# Onset voltage of a needle liquid-metal ion source

A needle liquid-metal ion source consists of a solid needle, coated with molten metal and held at a voltage $V$ against an extractor electrode. The electric field pulls the liquid toward the extractor, and surface tension holds it on the needle. The onset voltage is defined here as the voltage above which the field starts to draw liquid outward at some point of the surface. For a needle of apex radius $r$ at a distance $d\gg r$ from the extractor, coated with a liquid of surface tension $\gamma$, it is

$$V_{\rm on}=\ln\!\left(\frac{4d}{r}\right)\sqrt{\frac{\gamma r}{\varepsilon_0}}. \tag{1}$$

Units are SI, and $\varepsilon_0$ is the vacuum permittivity.

Two derivations follow. Route 1 solves Laplace's equation and compares the pressures acting on the liquid surface. Route 2 builds the field from line charges and asks whether a small displacement of the liquid lowers the free energy. They share the model of the next section, and neither uses a result of the other.

## The model

### Premises

1. **Geometry.** In cylindrical coordinates, $\rho$ is the distance from the needle axis and $z$ the height above the extractor. The extractor is the unbroken plane $z=0$. The needle is one sheet of a hyperboloid of revolution whose centre lies in that plane.
2. **Electrostatics.** The liquid is a conductor at potential $V>0$, and the extractor is at zero. The gap is a vacuum without space charge, and the potential in it is bounded.
3. **Film.** The liquid wets the needle as a film so thin that its free surface is given the shape of the needle. The film can thicken, but the solid beneath it prevents any inward motion.
4. **Supply.** The film is connected to a reservoir with a flat, field-free surface. The reservoir therefore delivers liquid at the pressure of the surrounding vacuum, taken as zero.
5. **Statics.** The liquid is at rest at a uniform temperature. Its surface tension is independent of position and field, and gravity is left out.

"Outward" means from the liquid into the vacuum, and $E$ denotes the magnitude of the electric field.

### Shape of the surface

The liquid surface is

$$z_s(\rho)=d\sqrt{1+\frac{\rho^2}{rd}}. \tag{2}$$

Near the axis this expands to $z_s\approx d+\rho^2/(2r)$, so the apex lies at height $d$ and has radius of curvature $r$. Three abbreviations shorten the algebra:

$$a=\sqrt{d(d+r)},\qquad \ell=\frac{rd}{a},\qquad q=\sqrt{1+\frac{\rho^2}{\ell^2}}. \tag{3}$$

The length $a$ is the height of the focus of the hyperboloid, and it satisfies $a^2-d^2=rd$. The length $\ell$ tends to $r$ when $r\ll d$. The pure number $q$ labels position on the surface: it equals 1 at the apex and grows along the shank.

Let $\theta$ be the angle between the surface and the plane $z=0$, and let a prime denote $\mathrm d/\mathrm d\rho$. Differentiating the square of Eq. (2) gives $\tan\theta=z_s'=\rho d/(rz_s)$. Then $1+z_s'^2=(qd/z_s)^2$, and

$$\sin\theta=\frac{z_s'}{\sqrt{1+z_s'^2}}=\frac{\rho}{rq}. \tag{4}$$

## Route 1: Laplace's equation and the balance of pressures

### Step 1. Fit coordinates to the electrodes

Prolate spheroidal coordinates $\xi\ge1$ and $0\le\eta<1$ are defined by

$$\rho=a\sqrt{(\xi^2-1)(1-\eta^2)},\qquad z=a\xi\eta .$$

Eliminating $\xi$ shows that a surface of constant $\eta$ is the hyperboloid

$$\frac{z^2}{a^2\eta^2}-\frac{\rho^2}{a^2(1-\eta^2)}=1 .$$

The extractor is $\eta=0$. The needle of Eq. (2) is the surface $\eta=\eta_0$ with $a\eta_0=d$ and $a^2(1-\eta_0^2)=rd$. Both conditions are met by

$$\eta_0=\frac da=\sqrt{\frac{d}{d+r}} . \tag{5}$$

### Step 2. Solve for the potential

For an axially symmetric potential $\phi$, Laplace's equation in these coordinates reads

$$\frac{\partial}{\partial\xi}\left[(\xi^2-1)\frac{\partial\phi}{\partial\xi}\right]+\frac{\partial}{\partial\eta}\left[(1-\eta^2)\frac{\partial\phi}{\partial\eta}\right]=0 .$$

The boundary values do not depend on $\xi$, so we try a function of $\eta$. The equation then requires $(1-\eta^2)\,\partial\phi/\partial\eta$ to be constant, and one integration gives an inverse hyperbolic tangent. With $\phi=0$ at $\eta=0$ and $\phi=V$ at $\eta=\eta_0$,

$$\phi=V\,\frac{\operatorname{artanh}\eta}{\operatorname{artanh}\eta_0}. \tag{6}$$

This function is bounded and meets both boundary conditions. By the uniqueness theorem for bounded potentials it is the potential in the gap.

### Step 3. Find the field on the liquid

A change $\mathrm d\eta$ at fixed $\xi$ moves a point by the distance $h_\eta\,\mathrm d\eta$, where $h_\eta=a\sqrt{(\xi^2-\eta^2)/(1-\eta^2)}$. The field is $h_\eta^{-1}\,\partial\phi/\partial\eta$, which on the needle becomes

$$E=\frac{V}{a\operatorname{artanh}\eta_0\,\sqrt{(1-\eta_0^2)(\xi^2-\eta_0^2)}} .$$

On the needle $\xi=z_s/d$, so $\xi^2=1+\rho^2/(rd)$ and $\xi^2-\eta_0^2=(1-\eta_0^2)\,q^2$. Also $a(1-\eta_0^2)=r\eta_0$. The surface field is therefore

$$E=\frac{E_a}{q},\qquad E_a=\frac{V}{r\,\eta_0\operatorname{artanh}\eta_0}, \tag{7}$$

where $E_a$ is the field at the apex.

For $r\ll d$, Eq. (5) gives $\eta_0\approx1-r/(2d)$. The ratio $(1+\eta_0)/(1-\eta_0)$ then approaches $4d/r$, and $\operatorname{artanh}\eta_0$ is half its logarithm. The apex field becomes

$$E_a\approx\frac{2V}{r\ln(4d/r)} . \tag{8}$$

### Step 4. Write down the two pressures

The surface of a conductor carries the charge density $\sigma=\varepsilon_0E$. This charge feels the mean of the field outside, $E$, and the field inside, zero. The resulting outward pull per unit area is the Maxwell stress

$$p_E=\frac{\varepsilon_0E^2}{2}=\frac{\varepsilon_0E_a^2}{2q^2}. \tag{9}$$

By the Young–Laplace law, surface tension presses inward with $\gamma$ times the sum of the two principal curvatures. For a surface of revolution these are $(\sin\theta)/\rho$ around the axis and $(\sin\theta)'$ along the meridian. From Eq. (4) the first is $1/(rq)$. With $q'=\rho/(\ell^2q)$ and $\rho^2/\ell^2=q^2-1$, the second is

$$(\sin\theta)'=\frac1{rq}-\frac{q^2-1}{rq^3}=\frac1{rq^3}.$$

The capillary pressure is thus

$$p_\gamma=\frac{\gamma}{r}\left(\frac1q+\frac1{q^3}\right), \tag{10}$$

which equals $2\gamma/r$ at the apex.

### Step 5. Locate the point that yields first

The reservoir supplies no pressure, so the net outward load per unit area is

$$f=p_E-p_\gamma=\frac1{q^2}\left[\frac{\varepsilon_0E_a^2}{2}-\frac{\gamma}{r}\left(q+\frac1q\right)\right]. \tag{11}$$

Where $f$ is negative, the film is pressed against the needle, which carries the load. Where $f$ is positive, nothing in the model opposes the load, and the film thickens.

Both pressures are largest at the apex, so their difference has to be examined to find where the sign changes first. The identity $q+1/q=2+(q-1)^2/q$ shows that the bracket in Eq. (11) is greatest at $q=1$. As the voltage rises, the load therefore turns outward first at the apex, when

$$\frac{\varepsilon_0E_a^2}{2}=\frac{2\gamma}{r},\qquad\text{that is,}\qquad E_a=E_0\equiv2\sqrt{\frac{\gamma}{\varepsilon_0r}} . \tag{12}$$

### Step 6. Convert the field to a voltage

Setting $E_a=E_0$ in Eq. (7) gives the onset voltage $V_0$ of the model for any ratio $r/d$:

$$V_0=2\eta_0\operatorname{artanh}\eta_0\,\sqrt{\frac{\gamma r}{\varepsilon_0}} . \tag{13}$$

For $r\ll d$, Eq. (8) takes the place of Eq. (7), and

$$V_0\approx\frac r2\ln\!\left(\frac{4d}{r}\right)\cdot2\sqrt{\frac{\gamma}{\varepsilon_0r}}=\ln\!\left(\frac{4d}{r}\right)\sqrt{\frac{\gamma r}{\varepsilon_0}},$$

which is Eq. (1).

## Route 2: line charges and the free energy

### Step 1. Build the field from Coulomb's law

Place a uniform charge $\lambda>0$ per unit length on the axis from $z=a$ to infinity. Place its image, $-\lambda$ per unit length, from $z=-a$ to minus infinity. By symmetry the plane $z=0$ is at zero potential. With the abbreviation $\Lambda=\lambda/(4\pi\varepsilon_0)$, which is a voltage, Coulomb's law gives

$$\phi=\Lambda\int_a^\infty\left[\frac1{\sqrt{\rho^2+(s-z)^2}}-\frac1{\sqrt{\rho^2+(s+z)^2}}\right]\mathrm ds .$$

The two terms have the antiderivatives $\ln\big(s\mp z+\sqrt{\rho^2+(s\mp z)^2}\big)$, whose difference vanishes at infinity. Let $R_1$ and $R_2$ be the distances from the field point to the line ends at $z=a$ and $z=-a$. The lower limit leaves

$$\phi=\Lambda\ln\frac{R_2+a+z}{R_1+a-z}.$$

Now put $D=R_2-R_1$ and $P=R_2+R_1$. Since $DP=R_2^2-R_1^2=4az$, the numerator factors as $(2a+P)(2a+D)/(4a)$ and the denominator as $(2a+P)(2a-D)/(4a)$. Hence

$$\phi=\Lambda\ln\frac{2a+D}{2a-D}. \tag{14}$$

### Step 2. Identify the needle as an equipotential

By Eq. (14), the equipotentials are the surfaces of constant $D$. The one through the axis point $z=d$ has $D=2d$. On it $P=2az/d$, so that

$$R_1=\frac{az}{d}-d,\qquad R_2=\frac{az}{d}+d .$$

Equating the square of the first expression to $\rho^2+(z-a)^2$ gives $z^2=d^2[1+\rho^2/(a^2-d^2)]$. Because $a^2-d^2=rd$, this is the surface of Eq. (2).

The line charges lie inside the needle and behind the extractor, so the gap is free of charge. They reproduce the bounded potential of the two electrodes if

$$V=\Lambda\ln\frac{a+d}{a-d}. \tag{15}$$

The field follows from the gradient of Eq. (14), $E=4a\Lambda|\nabla D|/(4a^2-D^2)$. The vector $\nabla D$ is the difference of the unit vectors pointing away from the two line ends. The law of cosines, applied to the triangle with sides $R_1$, $R_2$ and $2a$, gives $|\nabla D|^2=(4a^2-D^2)/(R_1R_2)$. On the needle, $4a^2-D^2=4rd$ and $R_1R_2=rd\,q^2$, so

$$E=\frac{4a\Lambda}{\sqrt{(4a^2-D^2)R_1R_2}}=\frac{2\Lambda}{\ell q}. \tag{16}$$

### Step 3. Set up the free energy

Move the liquid surface toward the extractor by a small amount $w(\rho)$, so that $z_s$ becomes $z_s-w$. Premise 3 requires $w\ge0$. We take $w$ smooth and falling off at least as fast as $\rho^{-n}$ for some $n>2$, so that a finite volume leaves the reservoir. All changes are computed to first order in $w$.

The surface area changes by $\delta A$, at a cost $\gamma\,\delta A$. The charge on the needle changes by $\delta Q$. At fixed voltage the field energy rises by $V\delta Q/2$, while the power supply does the work $V\delta Q$. The reservoir, at zero pressure, does no work. The free energy of liquid, field and power supply together changes by

$$\delta G=\gamma\,\delta A-\tfrac12V\,\delta Q . \tag{17}$$

In this route, onset is the voltage above which some allowed displacement makes $\delta G$ negative.

### Step 4. Compute the change of area

The area is $2\pi\int\sqrt{1+z_s'^2}\,\rho\,\mathrm d\rho$. Replacing $z_s'$ by $z_s'-w'$ changes the square root by $-w'\sin\theta$. Inserting Eq. (4), and changing to the variable $q$ with $\rho^2=\ell^2(q^2-1)$, gives

$$\delta A=-\frac{2\pi\ell^2}{r}\int_1^\infty\left(q-\frac1q\right)\frac{\mathrm dw}{\mathrm dq}\,\mathrm dq . \tag{18}$$

### Step 5. Compute the change of charge

The displacement along the outward normal is $h=w\cos\theta$. At the displaced surface the old potential has the value $V-Eh$. The liquid must stay at $V$, so the potential acquires a correction $\delta\phi$ that equals $Eh$ on the needle and vanishes on the extractor and at infinity. To first order, this boundary value may be imposed on the undisplaced surface.

The potentials $\phi$ and $\delta\phi$ then solve two electrostatic problems in the same charge-free gap. Their surface charge densities on the needle are $\sigma=\varepsilon_0E$ and $\delta\sigma$. Green's reciprocity theorem states that $\int\phi\,\delta\sigma\,\mathrm dS=\int\sigma\,\delta\phi\,\mathrm dS$, taken over the electrodes. The extractor contributes nothing, because both potentials vanish there. On the needle $\phi=V$, and $\delta\sigma$ integrates to $\delta Q$, so

$$V\,\delta Q=\varepsilon_0\int E^2h\,\mathrm dS .$$

The area element is $\mathrm dS=2\pi\rho\,\mathrm d\rho/\cos\theta$, which makes $h\,\mathrm dS=2\pi\ell^2wq\,\mathrm dq$. With Eq. (16),

$$\tfrac12V\,\delta Q=4\pi\varepsilon_0\Lambda^2\int_1^\infty\frac wq\,\mathrm dq . \tag{19}$$

### Step 6. Try a family of bulges

Take $w=w_0q^{-n}$ with $w_0>0$ and $n>2$. This is a bulge of height $w_0$ centred on the apex. It falls to half height at $\rho=\ell\sqrt{2^{2/n}-1}$, so a larger $n$ means a narrower bulge. The integrals in Eqs. (18) and (19) become

$$n\int_1^\infty\left(q^{-n}-q^{-n-2}\right)\mathrm dq=\frac{2n}{n^2-1},\qquad\int_1^\infty q^{-n-1}\,\mathrm dq=\frac1n .$$

Equation (17) then reads

$$\delta G=4\pi w_0\left[\frac{\gamma\ell^2}{r}\,\frac{n}{n^2-1}-\frac{\varepsilon_0\Lambda^2}{n}\right].$$

This bulge lowers the free energy when $\Lambda$ exceeds

$$\Lambda_n=\frac{n}{\sqrt{n^2-1}}\,\Lambda_0,\qquad\Lambda_0=\ell\sqrt{\frac{\gamma}{\varepsilon_0r}} . \tag{20}$$

The thresholds $\Lambda_n$ decrease toward $\Lambda_0$ as $n$ grows. For any $\Lambda>\Lambda_0$, a sufficiently narrow bulge therefore lowers the free energy, and onset cannot lie above $\Lambda_0$.

### Step 7. Show that no other displacement does better

Return to a general $w$ and integrate Eq. (18) by parts. The boundary term vanishes at $q=1$ because $q-1/q$ is zero there, and at infinity because $w$ decays. This leaves

$$\delta A=\frac{2\pi\ell^2}{r}\int_1^\infty\left(1+\frac1{q^2}\right)w\,\mathrm dq .$$

Combine this with Eq. (19), and use $\gamma\ell^2/r=\varepsilon_0\Lambda_0^2$ and $1+1/q^2=(q-1)^2/q^2+2/q$:

$$\delta G=2\pi\varepsilon_0\int_1^\infty\left[\Lambda_0^2\,\frac{(q-1)^2}{q^2}+\frac{2(\Lambda_0^2-\Lambda^2)}{q}\right]w\,\mathrm dq . \tag{21}$$

For $\Lambda\le\Lambda_0$ neither term in the bracket is negative, and neither is $w$. No allowed displacement lowers the free energy to first order, so onset cannot lie below $\Lambda_0$. Together with Step 6, this places it at $\Lambda=\Lambda_0$.

### Step 8. Convert the line charge to a voltage

Insert $\Lambda_0$ in Eq. (15) and use $\ell=rd/a$:

$$V_0=\frac da\,\ln\!\left(\frac{a+d}{a-d}\right)\sqrt{\frac{\gamma r}{\varepsilon_0}} . \tag{22}$$

The argument of the logarithm equals $(a+d)^2/(rd)$. For $r\ll d$ the focal height $a$ approaches $d$, so the argument approaches $4d/r$ and the prefactor $d/a$ approaches 1. Equation (1) follows a second time.

## Consequences of the result

### The finite-gap correction

Since $\eta_0=d/a$ and $2\operatorname{artanh}\eta_0=\ln[(1+\eta_0)/(1-\eta_0)]$, Eqs. (13) and (22) are the same function. The routes thus agree at every ratio $x=r/d$. Writing $L=\ln(4d/r)$, that function is

$$V_0=\frac{1}{\sqrt{1+x}}\left[L+2\ln\frac{1+\sqrt{1+x}}{2}\right]\sqrt{\frac{\gamma r}{\varepsilon_0}} .$$

For small $x$ the second term in the bracket is $x/2$ and the prefactor is $1-x/2$, each to first order. The relative difference from Eq. (1) is therefore

$$1-\frac{V_0}{V_{\rm on}}=\frac{r}{2d}\left(1-\frac1L\right)+O(x^2). \tag{23}$$

### Sensitivity to the parameters

Logarithmic differentiation of Eq. (1) gives the response to small changes of surface tension, radius and gap:

$$\frac{\Delta V_{\rm on}}{V_{\rm on}}=\frac12\,\frac{\Delta\gamma}{\gamma}+\left(\frac12-\frac1L\right)\frac{\Delta r}{r}+\frac1L\,\frac{\Delta d}{d}. \tag{24}$$

In the approximation of Eq. (1), for $L>4$ a small fractional change of the radius shifts $V_{\rm on}$ more than the same fractional change of the gap. A blunter needle needs a lower apex field, by Eq. (12), but for $d\gg r$ it needs a higher voltage.

### The loaded zone above onset

Let $v=V/V_0>1$. By Eq. (11), the load on the undeformed surface points outward where $q+1/q<2v^2$. Solving this quadratic inequality gives the edge of the zone:

$$q_e=v^2+\sqrt{v^4-1},\qquad\rho_e=\ell\sqrt{q_e^2-1}. \tag{25}$$

## Worked example: a model Au–Si source

Take a needle of apex radius 8 µm at a distance of 2 mm from the extractor. The film is a model conducting liquid that stands for a molten Au–Si alloy, with an assumed surface tension of 1.0 N/m. The numbers below belong to this model and are not measured properties of the alloy.

In Route 1, the capillary pressure at the apex is $2\gamma/r$ = 250 kPa. The Maxwell stress matches it at an apex field of $E_0$ = 0.238 V/nm. The voltage scale is $\sqrt{\gamma r/\varepsilon_0}$ = 951 V and the geometric factor is $L$ = 6.91, so Eq. (1) gives **6.57 kV**.

In Route 2, onset occurs at $\Lambda_0$ = 949 V, which corresponds to a line charge of 106 nC/m. Equation (22) gives $V_0$ = 6.555 kV. This lies 0.17 % below Eq. (1), and the first-order term of Eq. (23) gives 0.17 %.

By Eqs. (15) and (20), each trial bulge has its own threshold voltage $V_n=nV_0/\sqrt{n^2-1}$, which is an upper bound on $V_0$:

| $n$ | Radius at half height (µm) | $V_n$ (kV) |
|---|---|---|
| 3 | 6.12 | 6.953 |
| 5 | 4.51 | 6.690 |
| 10 | 3.08 | 6.588 |
| 30 | 1.74 | 6.559 |

A bulge with $n=10$ already comes within 1 % of the onset voltage. At a voltage 1 % above $V_0$, Eq. (25) gives an outward load out to $\rho_e$ = 5.60 µm, or 0.70 of the apex radius.

The next table varies the geometry at the same assumed surface tension.

| $r$ (µm) | $d$ (mm) | $V_{\rm on}$, Eq. (1) (kV) | $V_0$, Eq. (13) (kV) | $1-V_0/V_{\rm on}$ (%) |
|---|---|---|---|---|
| 4 | 2 | 5.109 | 5.104 | 0.087 |
| 8 | 2 | 6.566 | 6.555 | 0.17 |
| 16 | 2 | 8.354 | 8.326 | 0.33 |
| 8 | 1 | 5.907 | 5.888 | 0.33 |
| 8 | 0.08 | 3.506 | 3.387 | 3.4 |

For the starting geometry, the coefficients of radius and gap in Eq. (24) are 0.355 and 0.145. Doubling the radius raises $V_0$ by 27 %, and halving the gap lowers it by 10 %.

The curves of Eqs. (1) and (13), plotted against the apex radius at $\gamma$ = 1.0 N/m, nearly coincide for the gap $d$ = 2 mm. For $d$ = 0.08 mm they separate as the needle becomes blunter and the condition $r\ll d$ weakens, with Eq. (1) giving the higher voltage. At this narrow gap $V_0$ is also lower than at the wide one, and it almost levels off at the largest radii shown.

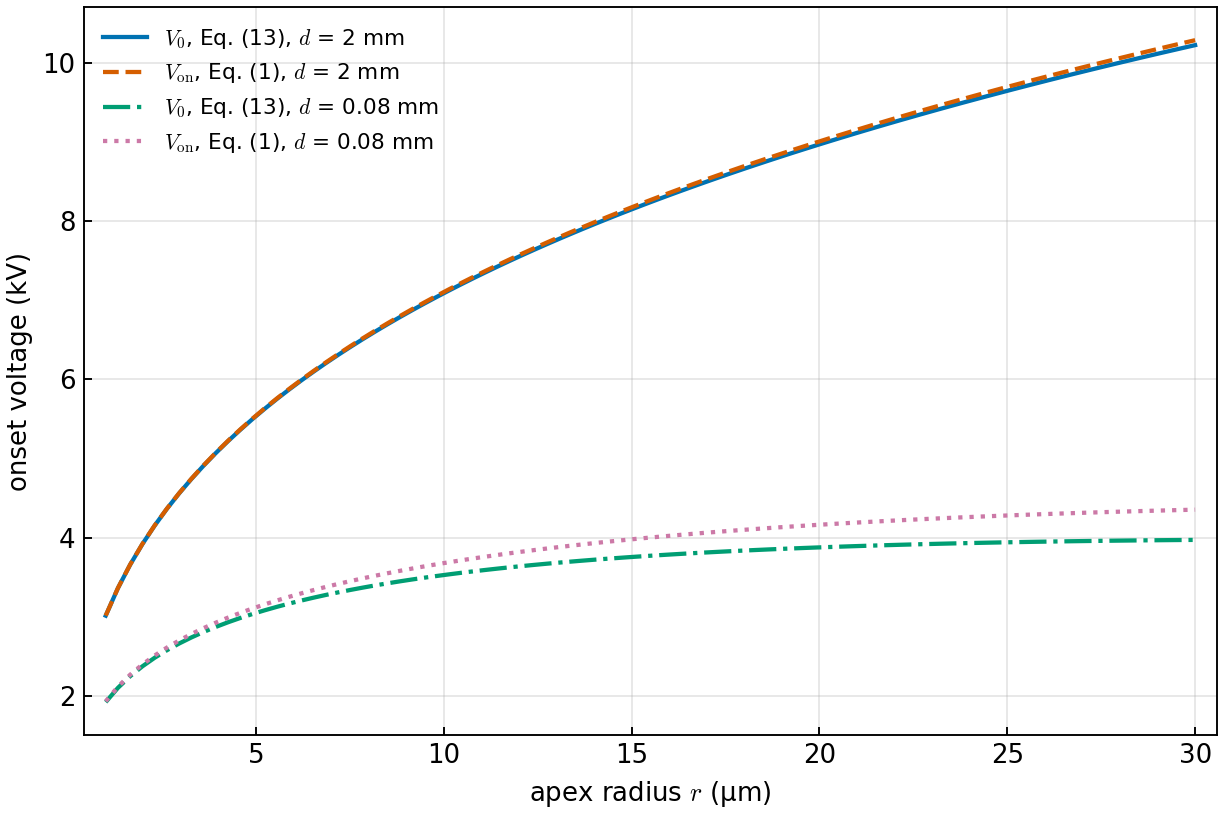

## What each route assumes

### Route 1

**Electrodes that are coordinate surfaces.** The reduction of Laplace's equation to an ordinary differential equation uses the fact that needle and extractor are both surfaces of constant $\eta$. This is where premise 1 enters.

**Two local force laws.** The Maxwell stress is taken for a conductor with no field inside. The Young–Laplace law is taken for an interface of uniform tension. With the liquid at rest there is no viscous stress, so these two pressures make up the whole load.

**A pointwise criterion.** Each surface element is taken to move outward as soon as its own load is positive, and to rest on the needle otherwise. That the apex yields first is a result, obtained from Eq. (11).

### Route 2

**An equivalent charge distribution.** The line charges are a device for constructing the potential in the gap. Premise 1 enters through the coincidence of one of their equipotentials with the needle.

**Reversible work at fixed voltage.** The power supply holds $V$ constant during the displacement, and $\gamma$ is the free energy per unit area at constant temperature. Neither the Maxwell stress nor the Young–Laplace law is used. Green's reciprocity theorem and the formula for the area take their places.

**Small, one-sided displacements.** The height $w_0$ tends to zero at each fixed $n$, before the bulge is made narrow. The condition $w\ge0$ is needed for the lower bound in Step 7. Without it, an inward displacement of the shank would lower the free energy even at zero voltage.

**Axial symmetry of the displacement.** This costs no generality. The first-order change $\delta G$ is linear in $w$ and is unaltered by a rotation about the axis, so any displacement gives the same $\delta G$ as its average around the axis.

### Why the two criteria coincide

Comparison of Eqs. (7) and (16) gives $E_a=2\Lambda/\ell$. With this relation, Eqs. (11) and (21) combine into

$$\delta G=-\int f\,h\,\mathrm dS . \tag{26}$$

The free energy falls by the work that the net load does on the displacement. A displacement with $h\ge0$ can make this integral positive if $f>0$ somewhere, and cannot otherwise. The energy criterion and the pressure criterion therefore select the same voltage.

### What both routes share

Both routes use premises 1 to 5, so their agreement checks the derivation within that model. The geometry supplies the factor $\ln(4d/r)$, and the liquid enters through the single parameter $\gamma$.

The role of premise 4 can be isolated by letting the reservoir exert a suction $p_s\ge0$. This subtracts $p_s$ from $f$ in Route 1 and adds $p_s\int h\,\mathrm dS$ to $\delta G$ in Route 2, so Eq. (26) still holds. The load is now outward where

$$\frac{\varepsilon_0E_a^2}{2}>\frac\gamma r\left(q+\frac1q\right)+p_sq^2 .$$

The right side increases with $q$, so the apex again yields first, and the onset voltage is multiplied by $\sqrt{1+p_sr/(2\gamma)}$. In the worked example, an assumed suction of 1 kPa raises it by 0.20 %.

Both routes evaluate the field on the undeformed surface, so the voltage they determine is the one at which the film starts to move outward. Under premises 1 to 5 that voltage is given by Eq. (13), or equally Eq. (22). With the further condition $r\ll d$ it reduces to Eq. (1), with the relative correction of Eq. (23).